# Normalised radial Laguerre functions of the three-dimensional oscillator

## Premises and conventions

A non-relativistic particle of mass $m$ moves in all of three-dimensional space under the self-adjoint Hamiltonian

$$H=-\frac{\hbar^2}{2m}\nabla^2+\frac12 m\omega^2r^2,\qquad \omega>0 .$$

Energies are measured from the bottom of the well, and spin is not counted. Eigenfunctions are square-integrable and bounded at the origin. The spherical harmonics $Y_{lm_l}$, with $l=0,1,2,\dots$ and $m_l=-l,\dots,l$, are orthonormal on the unit sphere. The oscillator length is

$$b=\sqrt{\frac{\hbar}{m\omega}} .$$

For $n=0,1,2,\dots$ and $\alpha>-1$, the generalised Laguerre polynomials are defined by

$$L_n^{\alpha}(x)=\sum_{k=0}^{n}c_kx^k,\qquad c_k=\frac{(-1)^k\,\Gamma(n+\alpha+1)}{k!\,(n-k)!\,\Gamma(k+\alpha+1)} . \tag{1}$$

In this convention the leading coefficient is $c_n=(-1)^n/n!$, and $c_0$ is positive.

## Statement

The functions $\psi_{nlm_l}=R_{nl}(r)\,Y_{lm_l}(\theta,\varphi)$ form a complete orthonormal set of eigenfunctions of $H$, where

$$R_{nl}(r)=A_{nl}\,r^l\,e^{-r^2/2b^2}\,L_n^{l+1/2}\!\left(\frac{r^2}{b^2}\right), \tag{2}$$

$$A_{nl}^2=\frac{2\,n!}{b^{2l+3}\,\Gamma\!\left(n+l+\tfrac32\right)} . \tag{3}$$

The phase is fixed by taking $A_{nl}>0$. The radial functions satisfy

$$\int_0^\infty R_{nl}(r)\,R_{n'l}(r)\,r^2\,dr=\delta_{nn'} , \tag{4}$$

and the energies are

$$E_{nl}=\left(2n+l+\tfrac32\right)\hbar\omega . \tag{5}$$

The index $n$ counts the nodes of $R_{nl}$ at $r>0$. The shell with $N=2n+l$ contains $(N+1)(N+2)/2$ states, and each of them has the mean square radius

$$\langle r^2\rangle_{nl}=\left(2n+l+\tfrac32\right)b^2 . \tag{6}$$

## Proof

### 1. Separation of the angles

In spherical coordinates the Laplacian is

$$\nabla^2=\frac{\partial^2}{\partial r^2}+\frac2r\frac{\partial}{\partial r}-\frac{\hat L^2}{\hbar^2r^2},$$

and the squared angular momentum obeys $\hat L^2Y_{lm_l}=\hbar^2l(l+1)Y_{lm_l}$. Since the potential depends on $r$ alone, the product $R(r)Y_{lm_l}$ solves $H\psi=E\psi$ when

$$-\frac{\hbar^2}{2m}\left[\frac{d^2R}{dr^2}+\frac2r\frac{dR}{dr}-\frac{l(l+1)}{r^2}R\right]+\frac12m\omega^2r^2R=ER .$$

Put $\rho=r/b$ and $\lambda=E/\hbar\omega$. The definition of $b$ gives $\hbar^2/(mb^2)=m\omega^2b^2=\hbar\omega$, so division by $-\hbar\omega/2$ leaves

$$R''+\frac2\rho R'+\left[2\lambda-\rho^2-\frac{l(l+1)}{\rho^2}\right]R=0 , \tag{7}$$

with primes denoting derivatives with respect to $\rho$.

### 2. Reduction to Laguerre's equation

Near the origin, a power $\rho^s$ cancels the most singular terms of (7) if $s(s+1)=l(l+1)$. The roots are $s=l$ and $s=-l-1$, and boundedness selects $s=l$. At large $\rho$, the second derivative of the decaying Gaussian $e^{-\rho^2/2}$ cancels the term $-\rho^2R$. We therefore write

$$R=u(\rho)\,g(\rho),\qquad u=\rho^le^{-\rho^2/2},$$

which loses no generality because $u$ has no zero at $\rho>0$. The derivatives of $u$ are

$$\frac{u'}{u}=\frac l\rho-\rho,\qquad \frac{u''}{u}=\frac{l(l-1)}{\rho^2}-(2l+1)+\rho^2 .$$

Insert $R=ug$ in (7) and divide by $u$. In the coefficient of $g$ the terms in $\rho^2$ cancel. So do those in $\rho^{-2}$, since $l(l-1)+2l-l(l+1)=0$. What remains is

$$g''+2\left(\frac{l+1}{\rho}-\rho\right)g'+(2\lambda-2l-3)\,g=0 .$$

Now set $x=\rho^2$ and $g(\rho)=w(x)$. The chain rule gives $g'=2\rho\,w_x$ and $g''=4x\,w_{xx}+2w_x$. After division by 4 the equation becomes Laguerre's equation,

$$x\,w_{xx}+(\alpha+1-x)\,w_x+\nu w=0, \tag{8}$$

with the parameters

$$\alpha=l+\tfrac12,\qquad \nu=\tfrac12\left(\lambda-l-\tfrac32\right).$$

### 3. Polynomial solutions and their energies

Substitute the power series $w=\sum_k w_kx^k$ in (8). The coefficient of $x^k$ vanishes when

$$(k+1)(k+\alpha+1)\,w_{k+1}=(k-\nu)\,w_k .$$

With $w_0\neq0$, the series terminates if and only if $\nu$ is a non-negative integer $n$, and it is then a polynomial of degree $n$. The coefficients in (1) have the ratio

$$\frac{c_{k+1}}{c_k}=\frac{k-n}{(k+1)(k+\alpha+1)},$$

so they obey this recurrence with $\nu=n$. The polynomial is thus a multiple of $L_n^\alpha$, which gives the form (2). Solving $\nu=n$ for $\lambda$ gives $\lambda=2n+l+\tfrac32$, which is (5).

Because $r^lY_{lm_l}$ is a polynomial in the Cartesian coordinates, each $\psi_{nlm_l}$ is a polynomial times a Gaussian. It is therefore smooth at the origin and square-integrable. Step 6 shows that no eigenfunction has been missed.

### 4. The weighted integral of two Laguerre polynomials

Apply Leibniz's rule to the $n$th derivative of $x^{n+\alpha}e^{-x}$. The term with $k$ derivatives on the exponential and $n-k$ on the power is

$$\binom nk(-1)^k\,\frac{\Gamma(n+\alpha+1)}{\Gamma(k+\alpha+1)}\,x^{k+\alpha}e^{-x}=n!\,c_k\,x^{k+\alpha}e^{-x}.$$

Summing over $k$ yields Rodrigues' formula,

$$x^\alpha e^{-x}L_n^\alpha(x)=\frac1{n!}\frac{d^n}{dx^n}\left(x^{n+\alpha}e^{-x}\right).$$

Multiply it by any polynomial $p(x)$ and integrate by parts $n$ times. Each boundary term contains a derivative of $x^{n+\alpha}e^{-x}$ of order at most $n-1$. Such a derivative vanishes at the origin at least as fast as $x^{\alpha+1}$, and the exponential removes the boundary term at infinity. Hence

$$\int_0^\infty x^\alpha e^{-x}\,p(x)\,L_n^\alpha(x)\,dx=\frac{(-1)^n}{n!}\int_0^\infty x^{n+\alpha}e^{-x}\,\frac{d^np}{dx^n}\,dx . \tag{9}$$

If $p$ has degree below $n$, the right side is zero. Two Laguerre polynomials with the same $\alpha$ and different degrees are therefore orthogonal: take the one of lower degree as $p$. If $p=L_n^\alpha$, its $n$th derivative is $n!\,c_n=(-1)^n$, and the remaining integral is Euler's integral for $\Gamma(n+\alpha+1)$. Together,

$$\int_0^\infty x^\alpha e^{-x}L_n^\alpha(x)\,L_{n'}^\alpha(x)\,dx=\frac{\Gamma(n+\alpha+1)}{n!}\,\delta_{nn'} . \tag{10}$$

### 5. Normalisation

With $r=b\sqrt x$ and $dr=b\,dx/(2\sqrt x)$, the powers of $r$ in the radial integral combine to

$$r^{2l+2}\,dr=\tfrac12\,b^{2l+3}\,x^{l+1/2}\,dx .$$

The exponent of $x$ is the $\alpha$ of step 2, so (10) applies:

$$\int_0^\infty R_{nl}R_{n'l}\,r^2\,dr=A_{nl}^2\,\frac{b^{2l+3}}{2}\,\frac{\Gamma\!\left(n+l+\tfrac32\right)}{n!}\,\delta_{nn'} .$$

Setting the value for $n=n'$ equal to 1 gives (3) and (4). States that differ in $l$ or $m_l$ are orthogonal through their spherical harmonics.

### 6. Completeness

Fix $l$, and let $\chi(r)$ be square-integrable with weight $r^2$ and orthogonal to every $R_{nl}$. Write $\chi=r^le^{-x/2}f(x)$. By the substitution of step 5, $\int_0^\infty x^\alpha e^{-x}|f|^2dx$ is finite, and $f$ is orthogonal to every $L_n^\alpha$ with weight $x^\alpha e^{-x}$. There is one such polynomial of each degree, so $f$ is orthogonal to every power $x^k$. Define

$$\Phi(z)=\int_0^\infty x^\alpha e^{-x}f(x)\,e^{-zx}\,dx .$$

By the Cauchy–Schwarz inequality, this integral converges absolutely and locally uniformly for $\operatorname{Re}z>-\tfrac12$, so $\Phi$ is analytic in that half-plane. Its $k$th derivative at $z=0$ is $(-1)^k$ times the weighted integral of $x^kf$, which is zero. By the identity theorem, $\Phi$ vanishes throughout the half-plane.

On the imaginary axis, $\Phi$ is the Fourier transform of the integrable function $x^\alpha e^{-x}f$, continued by zero to $x<0$. Uniqueness of the Fourier transform then forces $f=0$ almost everywhere. The $R_{nl}$ are thus complete for each $l$. Since the spherical harmonics are complete on the sphere, the $\psi_{nlm_l}$ are complete in space.

An eigenfunction of the self-adjoint $H$ with an energy outside the list (5) would be orthogonal to this whole set and would vanish. Equation (5) therefore gives all the levels.

### 7. Nodes, degeneracy and size

**Nodes.** Suppose that $L_n^\alpha$ changes sign at $j<n$ points $x_1,\dots,x_j$ of the positive axis, and take $p=\prod_i(x-x_i)$, with $p=1$ if $j=0$. The product $pL_n^\alpha$ then keeps one sign, so the left side of (9) is nonzero, while the right side is zero. The contradiction shows that all $n$ zeros are positive and simple. They are the nodes of $R_{nl}$.

**Degeneracy.** In shell $N$, the index $n$ runs from 0 to $M=\lfloor N/2\rfloor$, with $l=N-2n$. Each $l$ contributes $2l+1$ states, so the total is

$$\sum_{n=0}^{M}(2N-4n+1)=(M+1)(2N-2M+1)=\tfrac12(N+1)(N+2).$$

The last equality holds both for $N=2M$ and for $N=2M+1$.

**Size.** Take $p=xL_n^\alpha$ in (9). The two highest coefficients in (1) give

$$\frac{d^np}{dx^n}=(-1)^n\left[(n+1)x-n(n+\alpha)\right].$$

Evaluating the two Euler integrals and dividing by the norm (10) yields

$$\langle x\rangle=(n+1)(n+\alpha+1)-n(n+\alpha)=2n+\alpha+1 .$$

Since $r^2=b^2x$, this is (6), and the proof is complete.

## The lowest functions and the enclosed probability

With $\Gamma(\tfrac32)=\sqrt\pi/2$, $\Gamma(s+1)=s\,\Gamma(s)$ and the abbreviation $G=\pi^{-1/4}b^{-3/2}e^{-\rho^2/2}$, equations (2) and (3) give for the first three shells

$$R_{00}=2G,\qquad R_{01}=\sqrt{\tfrac83}\,\rho\,G,$$

$$R_{02}=\sqrt{\tfrac{16}{15}}\,\rho^2G,\qquad R_{10}=\sqrt{\tfrac83}\left(\tfrac32-\rho^2\right)G .$$

The probability of finding the particle within a radius $r_0$ is $P_{nl}=\int_0^{r_0}R_{nl}^2\,r^2dr$. Put $x_0=r_0^2/b^2$, expand both polynomials by (1) and integrate term by term:

$$P_{nl}=\frac{n!}{\Gamma\!\left(n+l+\tfrac32\right)}\sum_{j,k=0}^{n}c_jc_k\,\gamma\!\left(j+k+l+\tfrac32,\;x_0\right). \tag{11}$$

Here $\gamma(s,x_0)=\int_0^{x_0}t^{s-1}e^{-t}dt$ is the lower incomplete gamma function.

## Numerical illustration: a model F centre in NaCl

An F centre is an electron bound at an anion vacancy. The compiled lattice constant of NaCl at 300 K is $a$ = 5.64 Å (listed by Wikipedia). The model assumes fixed ions, a mass $m$ equal to 1 times the free-electron mass, and a vacancy that acts as one unscreened positive elementary charge $q$. This charge is spread uniformly over a sphere of assumed radius $r_0$ = 0.5 $a$, or 2.82 Å. The results below rest on these assumptions and belong to the model.

By Gauss's law, the electron inside the sphere feels the radial force $-q^2r/(4\pi\varepsilon_0r_0^3)$ in SI units. Equating it to $-m\omega^2r$ gives

$$\omega^2=\frac{q^2}{4\pi\varepsilon_0\,m\,r_0^3}.$$

The harmonic approximation is the further premise that this parabolic potential continues to all $r$.

The level spacing is then $\hbar\omega$ = 2.21 eV, the oscillator length is $b$ = 1.86 Å, and $x_0$ = 2.31. Since $Y_{00}^2=1/4\pi$, the ground-state probability density at the centre is $A_{00}^2/4\pi=\pi^{-3/2}b^{-3}$, or 28.1 nm⁻³. Equations (5), (6) and (11) give the following values.

| $n$ | $l$ | States | $E_{nl}$ (eV) | $\sqrt{\langle r^2\rangle}$ (Å) | $P_{nl}$ |
|---|---|---|---|---|---|
| 0 | 0 | 1 | 3.32 | 2.27 | 0.798 |
| 0 | 1 | 3 | 5.53 | 2.93 | 0.536 |
| 0 | 2 | 5 | 7.74 | 3.47 | 0.293 |
| 1 | 0 | 1 | 7.74 | 3.47 | 0.324 |

The model's ground state has 80 % of its probability inside the charged sphere. The six states of the shell $N=2$ share one energy and one mean square radius, and each has more than half of its probability outside the sphere, where the parabola is the assumed continuation.

Where does the electron lie relative to the edge of the charged sphere? The plot shows $r^2R_{nl}^2$ for the four tabulated functions with $b$ = 1.86 Å; each curve has unit area, and the part to the left of $r_0$ = 2.82 Å is $P_{nl}$. The single peak of the nodeless functions moves outward with $l$ and lies beyond $r_0$ for $l=2$, while the function with $n=1$ has a small inner peak, a node at 2.27 Å and its main peak outside the sphere.

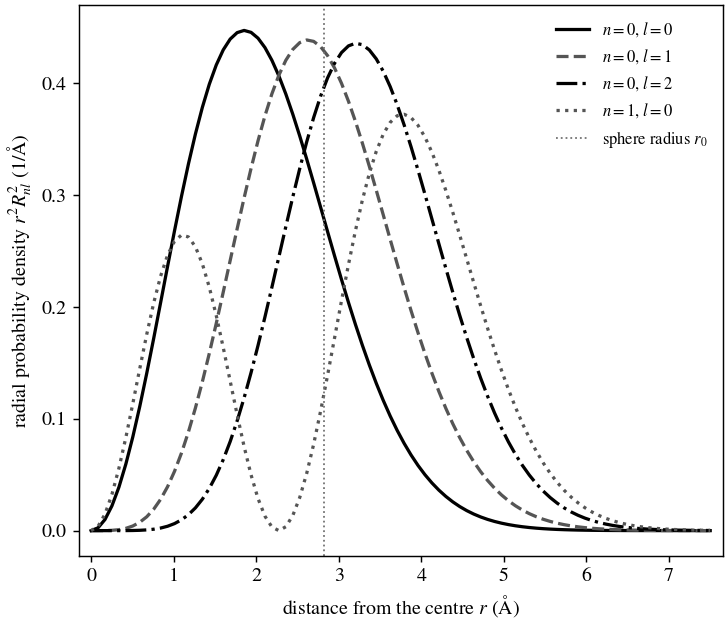

